# Spin splitting in the partition function of a $^3\Sigma$ molecule: limits and scaling

## Model and dimensionless groups

I take an ideal gas of rigid diatomic molecules in thermal equilibrium, in one vibrational level of a $^3\Sigma$ term, with no external field and no spin–rotation coupling. With angular momenta in units of $\hbar$,

$$H=B\,\mathbf N^2+V,\qquad V=\tfrac23\lambda\,(3S_z^2-\mathbf S^2).\tag{1}$$

Here $\mathbf N$ is the rotational angular momentum, $\mathbf S$ the electron spin ($S=1$), $z$ the molecular axis, and $B$ and $\lambda$ are positive energies. The eigenvalues of $V$ are $2\lambda/3$ for axial projection $\Omega=\pm1$ and $-4\lambda/3$ for $\Omega=0$. I begin with unlike nuclei and leave out nuclear spin factors.

I define $q=\mathrm{Tr}\,e^{-\beta H}$, with $\beta=1/kT$ and the energy zero of (1). The three energies $\lambda$, $B$ and $kT$ form two independent groups,

$$x=\lambda/kT,\qquad y=B/kT.$$

At $\lambda=0$, $q=3q_{\rm rot}$ with $q_{\rm rot}=\sum_N(2N+1)e^{-yN(N+1)}$. The effect of $V$ on the partition function and on the molar heat capacity is therefore contained in

$$Q(x,y)=\frac{q}{3q_{\rm rot}},\qquad \Delta C=R\,\beta^2\frac{\partial^2\ln Q}{\partial\beta^2}.\tag{2}$$

Scaling $\lambda$, $B$ and $T$ by a common factor leaves both unchanged. A term of $\ln Q$ of degree $n$ in $x$ and $y$ is proportional to $\beta^n$, so it contributes $n(n-1)$ times itself to $\Delta C/R$.

## Levels at small and large $\lambda/B$

The total angular momentum $\mathbf J=\mathbf N+\mathbf S$ is conserved, and I write $X=J(J+1)$. In the basis $|J,\Omega\rangle$, the operator $\mathbf N^2=(\mathbf J-\mathbf S)^2$ has diagonal elements $X+2-2\Omega^2$. I choose phases so that its elements between $\Omega=0$ and $\Omega=\pm1$ are $-\sqrt{2X}$.

For $J\ge1$ the antisymmetric combination of $\Omega=\pm1$ decouples, with energy $E_c$. The symmetric one couples to $\Omega=0$ through $w=-2B\sqrt X$. The levels, each of degeneracy $2J+1$, are

$$E_c=BX+\tfrac23\lambda,\qquad E_\pm=B(X+1)-\tfrac13\lambda\pm\sqrt{(\lambda-B)^2+4B^2X}.\tag{3}$$

For $J=0$ there is a single state, with $\Omega=0$ and $E_0=2B-\tfrac43\lambda$.

**Small $\lambda/B$, Hund's case (b).** The level $E_c$ belongs to $N=J$, $E_\pm$ to $N=J\pm1$, and $E_0$ to $N=1$. Expanding the root gives

$$E_\pm=BN(N+1)-\frac\lambda3\mp\frac{\lambda}{2J+1}\pm\frac{2X\lambda^2}{(2J+1)^3B}+O(\lambda^3/B^2).\tag{4}$$

**Large $\lambda/B$ at fixed $J$, case (a).** Now

$$E_-=E_0+BX\,(1-2B/\lambda)+O(B^3/\lambda^2),$$

a single rotor ladder with a reduced rotational constant.

**Crossovers.** For $\lambda>B$, I place the boundary between the two cases where $|w|$ equals half the diagonal gap, $2B\sqrt X=\lambda-B$. Setting $X$ to its classical thermal mean $1/y$ gives

$$kT_{ab}=\frac{(\lambda-B)^2}{4B}.$$

For $J\ge1$ the root in (3) exceeds $2B$, so $E_-$ rises with $J$; it also lies below $E_c$ and $E_+$. The ground level is thus $E_0$ or $E_-(J=1)$, and their difference

$$D=E_-(1)-E_0=\lambda+B-\sqrt{(\lambda-B)^2+8B^2}\tag{5}$$

changes sign at $\lambda=2B$. For $\lambda>2B$ the ground level has $J=0$. As $T\to0$, then, $q=e^{-\beta E_0}(1+3e^{-\beta D}+\dots)$, and the heat capacity of rotation and spin together falls as $3R(\beta D)^2e^{-\beta D}$.

## The first-order term vanishes

The part of $q$ linear in $\lambda$ is $-\beta\,\mathrm{Tr}(Ve^{-\beta B\mathbf N^2})$. The exponential does not act on spin. For each orientation of the axis, the spin trace of $V$ is $2(2\lambda/3)-4\lambda/3=0$. Hence $Q=1+O(x^2)$ at any $y$.

## Small $y$ at fixed $x$

I abbreviate $a=e^{4x/3}$ and $b=e^{-2x/3}$. With $w$ switched off, the three ladders sum to

$$a\,e^{-2y}q_{\rm rot}+2b\,(q_{\rm rot}-1),$$

because $J=0$ is absent for $\Omega=\pm1$. The Euler–Maclaurin formula gives $q_{\rm rot}=1/y+1/3+O(y)$.

At second order, a coupling $w$ between states of energies $\epsilon_1$ and $\epsilon_2$ adds $\beta w^2(e^{-\beta\epsilon_1}-e^{-\beta\epsilon_2})/(\epsilon_2-\epsilon_1)$ to the trace. To leading order in $y$ the gap is $2\lambda$ and the sum over $J$ is an integral with $(2J+1)\,dJ=dX$. The addition is

$$\frac{2y^2(a-b)}{x}\int_0^\infty Xe^{-yX}\,dX=\frac{2(a-b)}{x}.$$

Thermal values of $X$ are of order $1/y$, so $(\beta w)^2$ is of order $y$, and the fourth order in $w$ carries one more factor $y$. Dividing by $3q_{\rm rot}$ and taking the logarithm, I find

$$\ln Q=\ln\frac{a+2b}{3}-y f(x)+O(y^2),\qquad f=\frac{2}{a+2b}\left[a+b-\frac{a-b}{x}\right].\tag{6}$$

The premise was $y\ll1$, with no restriction to either coupling case.

**Small $x$.** The expansions are $(a+2b)/3=1+\tfrac49x^2+\tfrac8{81}x^3+\dots$ and $f=\tfrac49x^2+O(x^3)$. For $kT$ large compared with both $B$ and $\lambda$, they give

$$q=3q_{\rm rot}\left\{1+\tfrac49x^2\left[1+\tfrac29x-y+\dots\right]\right\},\tag{7}$$

$$\frac{\Delta C}{R}=\tfrac89x^2\left[1+\tfrac23x-3y+\dots\right].\tag{8}$$

The dots in the brackets stand for terms of second and higher degree in $x$ and $y$. The first relative correction to the leading law $\Delta C=\tfrac89R(\lambda/kT)^2$ is $(2\lambda-9B)/3kT$, which changes sign at $\lambda=9B/2$.

**Large $x$.** Dropping terms with the factor $b/a=e^{-2x}$ reduces (6) to

$$\ln Q\simeq-\beta E_0-\ln3+2B/\lambda.$$

The term $-\ln 3$ removes the spin multiplicity, and $2B/\lambda$ reproduces the reduced rotational constant of case (a).

**Crossover in $x$.** As $y\to0$, (2) and (6) give the Schottky form

$$\frac{\Delta C}{R}=\frac{8x^2e^{-2x}}{(1+2e^{-2x})^2}.\tag{9}$$

Its maximum satisfies $(x-1)e^{2x}=2(x+1)$, which puts it at $x$ = 1.33 with height 0.762.

## Large $y$ at weak coupling

For $\lambda\ll B$ and $kT\ll B$, the $N=0$ level dominates both $q$ and $q_{\rm rot}$. Equation (4) with $J=1$ shifts it by $-4\lambda^2/27B$, so

$$\ln Q\simeq\frac{4x^2}{27y}.$$

This is linear in $\beta$ and adds nothing to $\Delta C$. The coefficient of $x^2$ in $\ln Q$ thus passes from $4/9$ to $4/(27y)$, and the two asymptotes meet at $kT=3B$.

## Identical nuclei

For $^{16}\mathrm O_2$ I take as premises a $^3\Sigma_g^-$ term and two identical spin-zero nuclei, so exchange symmetry excludes even $N$. Since $V$ is even under reversal of the axis, it does not mix even with odd $N$. The surviving levels are $E_0$, $E_\pm$ with even $J$, and $E_c$ with odd $J$. The spin trace vanishes for each $N$, so there is again no first-order term.

By Poisson summation, the even and odd parts of $q_{\rm rot}$ differ by $e^{y/4}(\pi/y)^{3/2}e^{-\pi^2/4y}$ as $y\to0$, which vanishes faster than any power of $y$. The uncoupled ladders therefore give $\tfrac12ae^{-2y}q_{\rm rot}+b(q_{\rm rot}-1)$, and keeping alternate $J$ halves the coupling integral. Both $q$ and the rotor sum are halved, so (6)–(8) hold with each restricted to odd $N$.

For an O₂-like model process gas I assume $\lambda/hc$ = 2 cm⁻¹ and $B/hc$ = 1.4 cm⁻¹. At 300 K the odd-$N$ level sum gives $\Delta C/R$ = 8.065 × 10⁻⁵. Equation (8) gives 8.066 × 10⁻⁵, and its leading term gives 8.178 × 10⁻⁵.

## An SO-like radical in a cold cloud

I assume $\lambda/hc$ = 5.3 cm⁻¹ and $B/hc$ = 0.7 cm⁻¹, with unlike nuclei and a cloud in equilibrium at 10 K. The numbers below belong to this model.

The ratio $\lambda/B$ = 7.57 exceeds 2, so the ground level has $J=0$. The crossover temperatures are:

- Freezing into the ground level: $D/k$ = 1.43 K.
- The correction $3y$ in (8) reaches one: $3B/k$ = 3.02 K.
- Maximum of the limiting form (9): 5.75 K.
- Passage from case (a) to case (b): $T_{ab}$ = 10.9 K.

The cloud is colder than $T_{ab}$. I therefore test the expansions against direct sums over $E_0$ and the levels (3).

| $T$ (K) | $x$ | $y$ | $Q$, sum | $Q$ from (6) | $1+\tfrac49x^2$ | $\Delta C/R$, sum | $\Delta C/R$ from (6) | $\tfrac89x^2$ |
|---|---|---|---|---|---|---|---|---|
| 3 | 2.54 | 0.336 | 6.74 | 6.65 | 3.87 | 0.198 | 0.253 | 5.74 |
| 10 | 0.763 | 0.101 | 1.289 | 1.287 | 1.258 | 0.378 | 0.369 | 0.517 |
| 30 | 0.254 | 0.0336 | 1.0295 | 1.0295 | 1.0287 | 0.0580 | 0.0577 | 0.0574 |
| 300 | 0.0254 | 0.00336 | 1.000288 | 1.000288 | 1.000287 | 5.78 × 10⁻⁴ | 5.78 × 10⁻⁴ | 5.74 × 10⁻⁴ |

At 300 K the summed $\Delta C$ exceeds the leading law by 0.63%, against 0.69% from the bracket in (8). At the cloud temperature the leading law overestimates $\Delta C$ by 37%. Equation (6), which keeps all orders in $x$, is off by 2% there.

How far down in temperature does each approximation follow the level sum? The plot shows $\Delta C/R$ against $T$ at fixed $\lambda/hc$ = 5.3 cm⁻¹ and $B/hc$ = 0.7 cm⁻¹: the curves merge at high temperature, but on cooling the leading law keeps rising while the sum passes through a maximum. The Schottky form (9) has such a maximum but overestimates its height, whereas (6), with its term of first order in $y$, stays close to the sum at the cloud temperature and is too high by 28% at 3 K, where $y$ = 0.336 is no longer small.

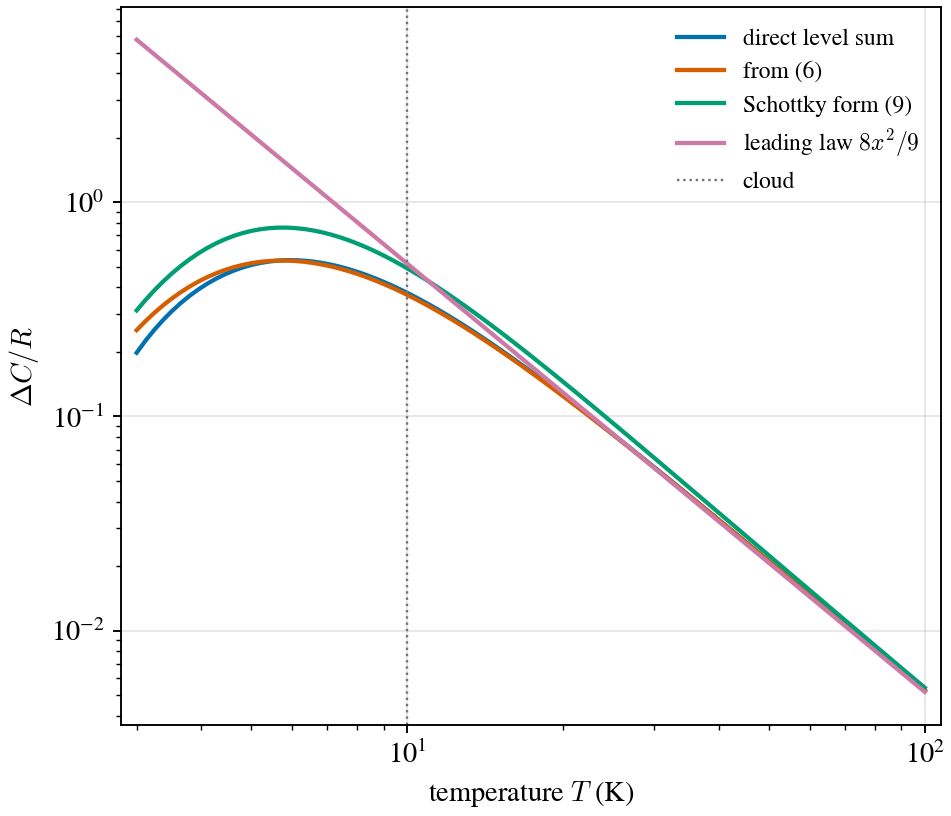

Measuring energies from the ground level multiplies $q$ by $e^{\beta E_0}$, which adds a term linear in $\beta$ to $\ln q$ and leaves $\Delta C$ unchanged. In the cloud, $qe^{\beta E_0}$ = 17.6, compared with $3q_{\rm rot}$ = 30.8 for the unsplit rotor. The $J=0$ level then holds 5.69% of the molecules.